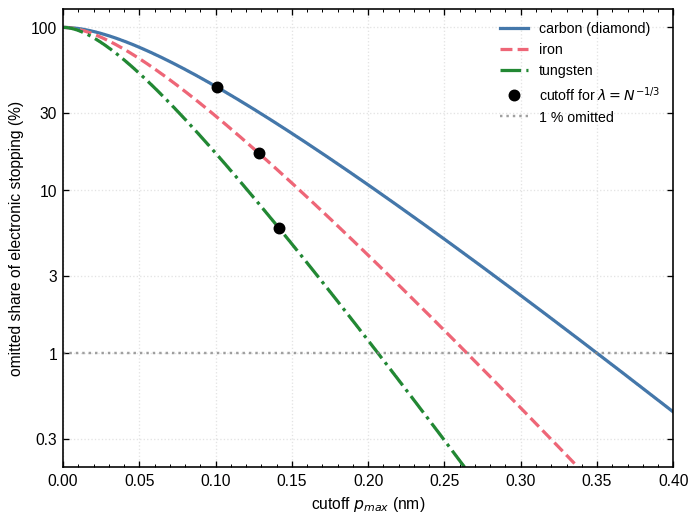

**Examiner:** A nitrogen ion flies through a solid and loses energy to the electrons of the atoms it passes. A simulation ignores every atom whose distance from the ion's straight path exceeds a cutoff. What do the curves tell you?

**Student:** How much of the electronic energy loss is thrown away. With the cutoff at zero, everything is lost. Further right, more atoms are counted and less is missing.

**Examiner:** The model lets the loss to one atom fall exponentially with distance, and the atoms are placed at random, at the density of the real solid. And the black dots?

**Student:** They mark one particular choice of cutoff. The legend says $\lambda = N^{-1/3}$.

**Examiner:** $N$ is the number of atoms per volume and $\lambda$ the length of one free flight. The code allows one collision per flight, so the cutoff disc, swept along $\lambda$, must hold one atom on average. A denser solid gets a smaller disc. Start with the iron dot. Suppose the iron is 300 K hotter. It expands in length by about $1.2\times10^{-5}$ per kelvin. Does the dot move?

**Student:** The cutoff grows like the spacing of the atoms, by $300 \times 1.2\times10^{-5} = 0.36\,\%$. That is about 0.0005 nm, much less than the width of the dot.

**Examiner:** And the omitted share?

**Student:** From the dot, I must go about 0.11 nm to the right before the dashed curve has fallen by a factor of ten. So 0.0005 nm changes the share by only about one hundredth of its own value. I would neglect it.

**Examiner:** Good. Now exchange the material. From the diamond dot to the tungsten dot, the omission falls from about 43 % to about 6 %. Two things have changed. Tungsten has fewer atoms per volume, so its cutoff is larger. It also has a shorter screening length $a$, the distance over which electrons hide the nuclear charges. In this model, $a$ sets how quickly the loss fades with distance. Which change matters more?

**Student:** I can separate them on the figure. First I change only the cutoff: I slide along the blue curve from its dot to 0.14 nm. That brings me to about 25 %, a factor of 1.7. Then I drop straight down to the tungsten dot, which is a factor of about 4. So the screening length does most of the work, and the density is a minor correction.

**Examiner:** Make the same journey in the other order.

**Student:** Straight down first, from the diamond dot to the green curve. I land at practically the same height as the iron dot. Then I slide along the green curve to its own dot. Oh. Now the two drops are almost equally long.

**Examiner:** What does equal length mean on this axis?

**Student:** The axis is logarithmic, so equal lengths are equal factors. The whole journey is $43/6 \approx 7$, so each step is worth about $\sqrt{7} \approx 2.6$. The density is no minor correction after all. My answer came from the route I chose.

**Examiner:** Why should the same shift of the cutoff be worth more on the green curve?

**Student:** Because the green curve is steeper. The loss fades over a distance proportional to $a$, so a shift of 0.04 nm spans more fading lengths in tungsten than in diamond.

**Examiner:** Exactly. The omitted share is $(1+x)e^{-x}$ with $x = 0.3\,p_{max}/a$. A larger cutoff and a shorter screening length both raise $x$. The larger $x$ already is, the bigger the factor by which the share falls when $x$ rises by a given percentage. So each change counts for more when it comes second, and neither has a fixed portion. Now repair the simulation: at most 1 % may be missing. What does that cost in diamond?

**Student:** I follow the blue curve down to the dotted line. The crossing lies about three and a half times as far out as the blue dot. The number of atoms to be handled grows with the area of the disc, so $3.5^2 \approx 12$ times as many encounters.

**Examiner:** And in tungsten?

**Student:** There the crossing is only about one and a half times as far out as the dot. That makes $1.5^2 \approx 2$ times as many.

**Examiner:** So the material with the largest error is also the most expensive to repair. Would you trust these percentages for an ion travelling down an open channel between rows of atoms in a crystal?

**Student:** No, the atoms there are not at random distances. If all of them lie outside the disc, the code gives no electronic loss at all.

**Examiner:** Then put the effects in order for me, for the random solid and this choice of flight length.

**Student:** Changing the material is large: a factor of seven between diamond and tungsten, shared by density and screening. Heating iron by 300 K is negligible: one part in a hundred of the omission. The omission itself becomes negligible only beyond the dotted line, and each material reaches that line at its own distance.